\section*{Band edges on the electrochemical scale from the flat-band potential}

The flat-band potential $U_\mathrm{fb}$ of an n-type electrode fixes both band edges at its surface on the potential scale of electrochemistry. It also fixes the band bending that the electrode takes up at equilibrium with a redox couple. The derivation first turns potentials into electron energies, then locates the Fermi level inside the semiconductor, and then combines the two. A capacitance analysis supplies $U_\mathrm{fb}$, and n-type silicon in methanol with ferrocenium/ferrocene serves as the illustration.

\subsection*{1. Premises and conventions}

The elementary charge $e$ is positive, $k$ is the Boltzmann constant and $T$ is the temperature. Potentials $U$ without further label refer to the standard hydrogen electrode (SHE). The derivation uses these premises:

\begin{enumerate}
\item The semiconductor is uniformly doped with donor density $N_D$, all donors are ionised, and holes in the neutral bulk are few compared with $N_D$. The bulk electron density is then $n=N_D$.
\item The conduction band is parabolic with effective density of states $N_C$, and the doping is non-degenerate, $N_D\ll N_C$.
\item The gap $E_g$ and $N_C$ are the same at the surface and in the bulk. An electrostatic potential shifts both band edges rigidly.
\item The band edges are pinned: the electrostatic potential difference between the semiconductor surface and the interior of the solution does not depend on $U$.
\item The back contact is ohmic, ohmic drops in the solution are absent, and any junction potential between the solution and the SHE is constant.
\item At equilibrium the electrode is dark, carries no current and exchanges electrons with the redox couple.
\end{enumerate}

\subsection*{2. From potentials to electron energies}

A voltmeter with two terminals of the same metal reads the difference of their Fermi levels divided by $-e$. The ohmic back contact gives the semiconductor bulk the Fermi level of its terminal. Hence
\begin{equation}
U=-\frac{E_F-E_F^\mathrm{SHE}}{e}.
\label{eq:volt}
\end{equation}

The zero of energy is an electron at rest in vacuum just outside the aqueous solution of the SHE. On this scale the adopted level of the SHE is $E_F^\mathrm{SHE}=-E_\mathrm{abs}$ with $E_\mathrm{abs}=4.44$ eV. Equation \eqref{eq:volt} becomes
\begin{equation}
E_F=-eU-E_\mathrm{abs}.
\label{eq:scale}
\end{equation}
A more positive electrode potential therefore means a lower Fermi level.

The same relation holds for a redox couple. An inert metal wire at equilibrium with the couple has a Fermi level equal to the electrochemical potential of electrons in the couple, $E_{F,\mathrm{redox}}$. Its potential is by definition $U_\mathrm{redox}$, so that
\begin{equation}
E_{F,\mathrm{redox}}=-eU_\mathrm{redox}-E_\mathrm{abs}.
\label{eq:redox}
\end{equation}

Any energy level $E$ can be given a potential by the same rule. For the band edges at the surface, $E_{C,s}$ and $E_{V,s}$, the definitions are
\begin{equation}
U_C=-\frac{E_{C,s}+E_\mathrm{abs}}{e},\qquad
U_V=-\frac{E_{V,s}+E_\mathrm{abs}}{e}.
\label{eq:defs}
\end{equation}
Thus $U_C$ is the potential of an electrode whose Fermi level has the energy of the conduction band edge at the surface.

\subsection*{3. The Fermi level in the bulk}

Let $E_{C,b}$ be the conduction band edge in the bulk, and write $x=(E-E_{C,b})/kT$ and $\eta=(E_F-E_{C,b})/kT$. A parabolic band has a density of states proportional to $\sqrt{x}$. With the usual normalisation of $N_C$, the electron density is
\begin{equation}
n=N_C\,\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .
\label{eq:fd}
\end{equation}

Put $q=e^{\eta-x}$. The occupation probability is $q/(1+q)$, and for positive $q$ it obeys $q-q^2<q/(1+q)<q$. The two integrals that follow from these bounds are
\begin{equation}
\int_0^\infty\sqrt{x}\,e^{-x}dx=\frac{\sqrt{\pi}}{2},\qquad
\int_0^\infty\sqrt{x}\,e^{-2x}dx=\frac{\sqrt{\pi}}{4\sqrt{2}} .
\label{eq:ints}
\end{equation}
Inserting them into \eqref{eq:fd} gives
\begin{equation}
N_Ce^{\eta}\left(1-\frac{e^{\eta}}{2\sqrt{2}}\right)<n<N_Ce^{\eta}.
\label{eq:bound}
\end{equation}

For $e^\eta\ll1$ the two bounds merge, and $n=N_Ce^\eta$. With $n=N_D$ the bulk edge lies at
\begin{equation}
E_{C,b}=E_F+kT\ln\frac{N_C}{N_D}.
\label{eq:bulk}
\end{equation}
The logarithm is positive because $N_D<N_C$, so the Fermi level lies below the conduction band edge.

\subsection*{4. The band edges from the flat-band potential}

Let $\phi_b$ and $\phi_s$ be the electrostatic potentials in the bulk and at the surface of the semiconductor. The band bending is defined as
\begin{equation}
V_b=\phi_b-\phi_s=\frac{E_{C,s}-E_{C,b}}{e}.
\label{eq:vb}
\end{equation}
The second equality follows from premise 3, since an electron has the electrostatic energy $-e\phi$. Positive $V_b$ means that the bands bend upward towards the surface.

The flat-band potential is the electrode potential at which $V_b=0$. There $E_{C,s}=E_{C,b}$, and \eqref{eq:scale} and \eqref{eq:bulk} give
\begin{equation}
E_{C,s}=-eU_\mathrm{fb}-E_\mathrm{abs}+kT\ln\frac{N_C}{N_D}.
\label{eq:ecs}
\end{equation}
Insertion into \eqref{eq:defs} cancels $E_\mathrm{abs}$:
\begin{equation}
\boxed{\,U_C=U_\mathrm{fb}-\frac{kT}{e}\ln\frac{N_C}{N_D}\,}
\label{eq:uc}
\end{equation}

The valence band edge lies lower by the gap, $E_{V,s}=E_{C,s}-E_g$. A lower energy is a more positive potential, so
\begin{equation}
\boxed{\,U_V=U_C+\frac{E_g}{e}\,}
\label{eq:uv}
\end{equation}

By premise 4 the surface edges keep their energies when $U$ changes. Equations \eqref{eq:uc} and \eqref{eq:uv} therefore hold at every $U$ for which the premises hold, although $U_\mathrm{fb}$ is a single point on the potential axis.

Equation \eqref{eq:uc} also connects wafers of different doping. If two wafers have the same surface edges, $U_C$ is common to both, and $U_\mathrm{fb}=U_C+(kT/e)\ln(N_C/N_D)$. Raising $N_D$ by a factor of 10 then moves $U_\mathrm{fb}$ by $-(kT/e)\ln 10$, towards the conduction band edge.

\subsection*{5. Band bending at equilibrium}

At an arbitrary electrode potential $U$, the bulk edge follows from \eqref{eq:scale} and \eqref{eq:bulk}:
\begin{equation}
E_{C,b}=-eU-E_\mathrm{abs}+kT\ln\frac{N_C}{N_D}.
\label{eq:ecb}
\end{equation}
The surface edge is still given by \eqref{eq:ecs}. Subtracting \eqref{eq:ecb} from \eqref{eq:ecs} and dividing by $e$ gives
\begin{equation}
V_b=U-U_\mathrm{fb}.
\label{eq:bend}
\end{equation}
The whole change of electrode potential thus appears inside the semiconductor.

At equilibrium, electrons have the same electrochemical potential in the electrode and in the couple, so $E_F=E_{F,\mathrm{redox}}$. Equations \eqref{eq:scale} and \eqref{eq:redox} then require $U=U_\mathrm{redox}$, and
\begin{equation}
\boxed{\,V_b^\mathrm{eq}=U_\mathrm{redox}-U_\mathrm{fb}\,}
\label{eq:eq}
\end{equation}
A couple with $U_\mathrm{redox}>U_\mathrm{fb}$ bends the bands upward and lowers the electron density at the surface.

The role of pinning becomes visible when premise 4 is dropped. Suppose that $\phi_s$, measured against the solution, is higher by $\Delta_H$ than at flat band. The surface edges then lie lower by $e\Delta_H$, and \eqref{eq:vb} gives $V_b=U-U_\mathrm{fb}-\Delta_H$. Equation \eqref{eq:bend} is the case $\Delta_H=0$.

\subsection*{6. The flat-band potential from capacitance}

Let $z$ be the depth below the surface and $u(z)=\phi_b-\phi(z)$, so that $u(0)=V_b$ and $u=0$ in the bulk. Three further premises enter here. Electrons in the space-charge layer follow the Boltzmann distribution, $n=N_De^{-eu/kT}$. Holes and surface states carry negligible charge. The transfer of electrons to the solution does not contribute to the capacitance. With permittivity $\varepsilon$, Poisson's equation reads
\begin{equation}
\frac{d^2u}{dz^2}=\frac{eN_D}{\varepsilon}\left(1-e^{-eu/kT}\right).
\label{eq:poisson}
\end{equation}

Multiplication by $du/dz$ and integration from the bulk, where $u$ and $du/dz$ vanish, gives at the surface
\begin{equation}
\frac12\left(\frac{du}{dz}\right)^2_{z=0}=\frac{eN_D}{\varepsilon}\left[V_b-\frac{kT}{e}\left(1-e^{-eV_b/kT}\right)\right].
\label{eq:first}
\end{equation}

For $V_b>0$ the slope $du/dz$ at the surface is negative. Integrating the charge density over depth gives the positive charge per area $Q=-\varepsilon(du/dz)_{z=0}$, hence
\begin{equation}
Q=\sqrt{2e\varepsilon N_D\left[V_b-\frac{kT}{e}\left(1-e^{-eV_b/kT}\right)\right]} .
\label{eq:q}
\end{equation}

Equation \eqref{eq:bend} gives $dV_b=dU$, so the capacitance per area is $c=dQ/dU=dQ/dV_b$. With $y=eV_b/kT$, differentiation of \eqref{eq:q} yields
\begin{equation}
\frac{1}{c^2}=\frac{2kT}{e^2\varepsilon N_D}\,\frac{y-1+e^{-y}}{(1-e^{-y})^2}.
\label{eq:c2}
\end{equation}

For large $y$ the last fraction approaches $y-1$, and the difference between the two tends to zero. In depletion with $eV_b\gg kT$ this gives the Mott--Schottky line
\begin{equation}
\frac{1}{c^2}=\frac{2}{e\varepsilon N_D}\left(U-U_\mathrm{fb}-\frac{kT}{e}\right).
\label{eq:ms}
\end{equation}

The line extrapolates to zero at $U_0=U_\mathrm{fb}+kT/e$. The flat-band potential is therefore
\begin{equation}
U_\mathrm{fb}=U_0-\frac{kT}{e}.
\label{eq:ufb}
\end{equation}
The permittivity and the electrode area affect the slope of the line but not its intercept.

The step from \eqref{eq:c2} to the Mott--Schottky line \eqref{eq:ms} is plotted as $1/c^2$ in units of $2kT/(e^2\varepsilon N_D)$ against $y=eV_b/kT$, a scaling in which the curves are the same for every fixed $T$, $N_D$ and $\varepsilon$. The full result lies above the line near flat band and merges with it as the band bending grows. The line reaches zero at $y=1$, one thermal voltage positive of the flat-band potential at $y=0$.

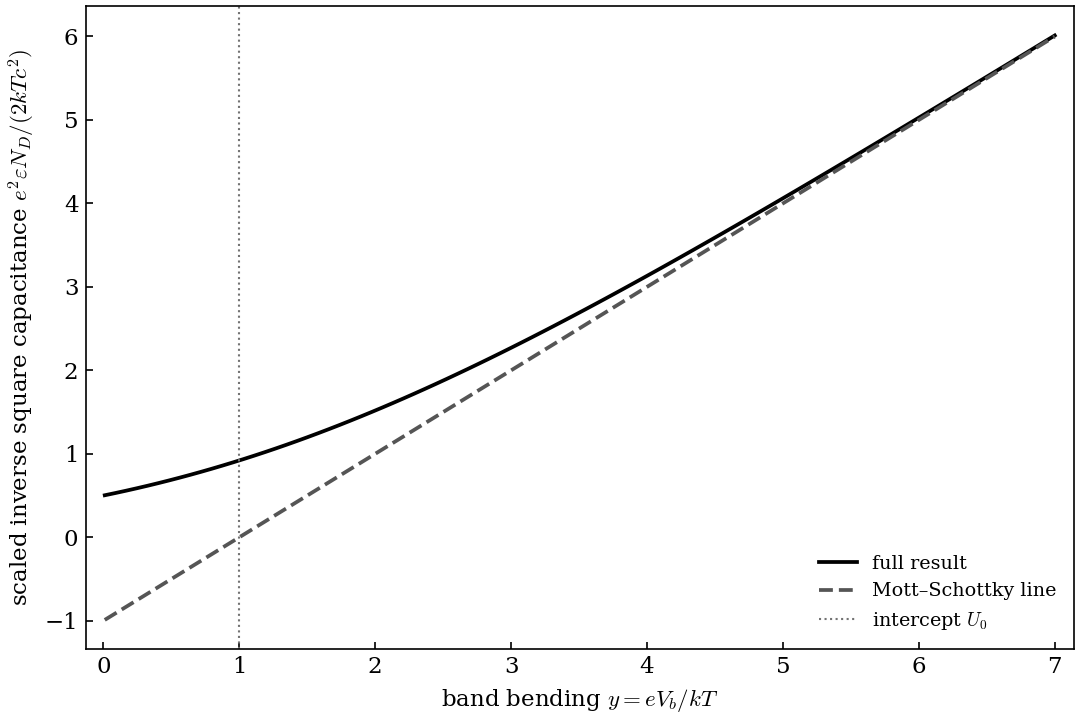

\subsection*{7. Illustration: n-type silicon in methanol with ferrocenium/ferrocene}

The electrode has $N_D=10^{16}\ \mathrm{cm^{-3}}$ and is held at $300$ K. The gap of silicon is $1.12$ eV at 300 K (compiled value, Dahvyd Wing 2021). The model uses an assumed $N_C=3 \times 10^{19}\ \mathrm{cm^{-3}}$ and an assumed redox potential $U_\mathrm{redox}=0.6$ V against the SHE, which includes the constant junction potential between methanol and water.

A metal wire in the same solution, at equilibrium with the couple, serves as the working reference. A made-up Mott--Schottky line, fitted in depletion, has its intercept at $-0.55$ V against this wire.

\textbf{Flat-band potential.} The thermal voltage is $kT/e=25.9$ mV. By \eqref{eq:ufb}, $U_\mathrm{fb}$ is $-0.576$ V against the wire. Adding $U_\mathrm{redox}$ gives $U_\mathrm{fb}=0.024$ V against the SHE.

\textbf{Band edges.} The bulk Fermi level lies $kT\ln(N_C/N_D)=0.207$ eV below the conduction band edge. Equations \eqref{eq:uc} and \eqref{eq:uv} give $U_C=-0.183$ V and $U_V=0.937$ V. The energies in the table follow from \eqref{eq:scale}.

\begin{center}
\begin{tabular}{lccc}
Level & $U$ vs SHE (V) & $U$ vs wire (V) & Energy (eV)\\
\hline
Conduction band edge, surface & $-0.183$ & $-0.783$ & $-4.257$\\
Fermi level at flat band & $0.024$ & $-0.576$ & $-4.464$\\
Redox couple & $0.600$ & $0$ & $-5.040$\\
Valence band edge, surface & $0.937$ & $0.337$ & $-5.377$
\end{tabular}
\end{center}

\textbf{Equilibrium band bending.} Equation \eqref{eq:eq} gives $V_b^\mathrm{eq}=0.576$ V, which is $22.3$ times the thermal voltage. The bands bend upward, and the redox level lies inside the gap at the surface. The conduction band edge at the surface stands $0.783$ eV above the redox level. This barrier is the sum of $eV_b^\mathrm{eq}$ and the bulk separation $kT\ln(N_C/N_D)$.

\textbf{Check of the premises.} By \eqref{eq:bound}, the Boltzmann form overestimates $n$ by less than one part in a thousand here. With an assumed effective density of states of the valence band $N_V=2 \times 10^{19}\ \mathrm{cm^{-3}}$, the hole density at the surface at equilibrium is $N_Ve^{-e(U_V-U_\mathrm{redox})/kT}$. It is below one hundredth of $N_D$, and the bulk hole density is smaller still.

\textbf{Influence of the assumed values.} Doubling $N_C$ moves both edges by $-17.9$ mV and leaves $V_b^\mathrm{eq}$ unchanged. Changing the assumed $U_\mathrm{redox}$ shifts all potentials against the SHE equally. The band bending again stays the same, because the intercept was read against the couple itself: $V_b^\mathrm{eq}=kT/e-U_0^\mathrm{wire}$, where $U_0^\mathrm{wire}$ is the intercept against the wire.